An excited atom holds several angular momenta, and a calculation of its light has to decide which of them to couple. Take hydrogen excited from 1s to 2p by a brief process that fills only $m_l=0$ along an axis $z$ and leaves the electron and proton spins unpolarized. Lyman alpha is observed at right angles to the axis, without separating the fine-structure lines, and its polarization is $P=(I_\parallel-I_\perp)/(I_\parallel+I_\perp)$, with $\parallel$ meaning along $z$. Three descriptions compete: no spin at all, electron spin only, or both spins. To see where each one serves, keep hydrogen's level splittings fixed and let the 2p lifetime $\tau=1/\Gamma$ take values that nature does not offer.

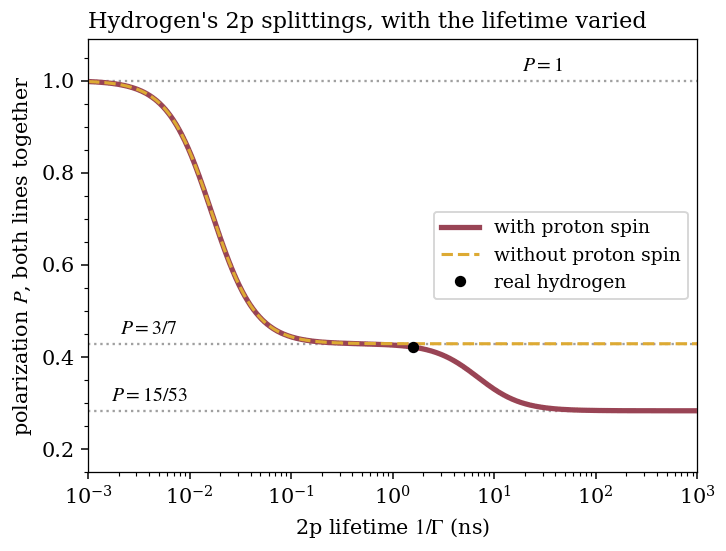

Each dotted line is one description in its simplest form, in which a coupling is either ignored or given unlimited time to act. The detector sees $p_z$ through $I_\parallel$ and one of the two transverse orbitals through $I_\perp$, so each value of $P$ follows from how the three $p$ orbitals are occupied on average at emission.

- **No spin.** The atom stays in $p_z$ and radiates as an oscillator along $z$. The occupations are $(1,0,0)$ and $P=1$.
- **Electron spin.** Spin-orbit coupling exchanges $m_l=0$, spin up, with $m_l=1$, spin down, and correspondingly for the opposite spin. Averaged over many oscillations, the occupations are $(5,2,2)/9$, which gives $P=3/7$.
- **Both spins.** Within $J=3/2$, the proton moves population from $|m_j|=\tfrac12$ to $|m_j|=\tfrac32$, where there is no $p_z$ component. The average becomes $(34,19,19)/72$, and $P=15/53$.

The solid curve decides among them. Call a description the best of the three where its dotted line lies nearest to that curve. The first handover then comes halfway between the upper two lines, at $P\approx0.71$, and the second halfway between the lower two, at $P\approx0.36$. Read the two lifetimes from the horizontal axis before going on.

Multiply the first by the angular frequency of the fine-structure splitting, $\omega_\text{fs}=68.8\ \text{ns}^{-1}$, and the second by that of the $J=3/2$ hyperfine splitting, $\omega_\text{hf}=0.149\ \text{ns}^{-1}$. Both products come out close to 1. A coupling therefore takes over when the lifetime is only about a sixth of its oscillation period. By the time the lifetime equals a full fine-structure period, 0.091 ns, the first descent is almost finished.

The reason lies in the exponential spread of emission times, over which an oscillation averages to

$$
\langle\cos\omega t\rangle=\frac{1}{1+(\omega\tau)^2}.
$$

Half of the oscillating part is gone at $\omega\tau=1$, and at one full period per lifetime, $\omega\tau=2\pi$, only about 2.5% remains. The quantity to compare with the natural width $\Gamma$ is thus the splitting as an angular frequency. The resolution of the spectrometer does not enter: the two lines are added everywhere in the figure.

The middle description differs from its neighbours in having an error on each side. If the lifetime is too short, the electron spin has not finished its work; if it is too long, the proton has begun. With

$$
c=\frac{1}{1+(\omega_\text{fs}\tau)^2},\qquad
w=\frac{3}{16}\,\frac{(\omega_\text{hf}\tau)^2}{1+(\omega_\text{hf}\tau)^2},
$$

where $w$ is the fraction of the $J=3/2$ population moved by the proton, the solid curve is

$$
P=\frac{3+6(c-w)}{7+2(c-w)} .
$$

This form neglects hyperfine mixing between the two $J$ levels. The two errors enter only through their difference, so the curve passes exactly through $3/7$ where $c=w$. On the plateau, $c\approx(\omega_\text{fs}\tau)^{-2}$ and $w\approx\tfrac{3}{16}(\omega_\text{hf}\tau)^2$, and the crossing lies at

$$
\tau\approx\left(\frac{16}{3}\right)^{1/4}\frac{1}{\sqrt{\omega_\text{fs}\,\omega_\text{hf}}}\approx0.47\ \text{ns}.
$$

The best lifetime for the electron-spin description is thus set by the geometric mean of the two splittings. A longer life improves the averaging over fine structure but spoils the neglect of the proton.

Now locate the black point, which comes from a numerical solution with all twelve 2p states. It lies to the right of this crossing, at more than three times the optimal lifetime, where the solid curve has started to leave the dashed one. Of the three fixed values, $3/7$ is clearly the nearest, yet it is too high by 0.007, or 1.7% of the true $P$ in this model. Almost none of that error comes from incomplete averaging over the fine structure, which would shift $P$ by only $6\times10^{-5}$, and upwards. For a polarization good to a few percent, couple the electron spin and stop there. For one good to 1%, include the proton with its finite time to act; replacing $3/7$ by the fully coupled value $15/53$ would make the error about nineteen times larger.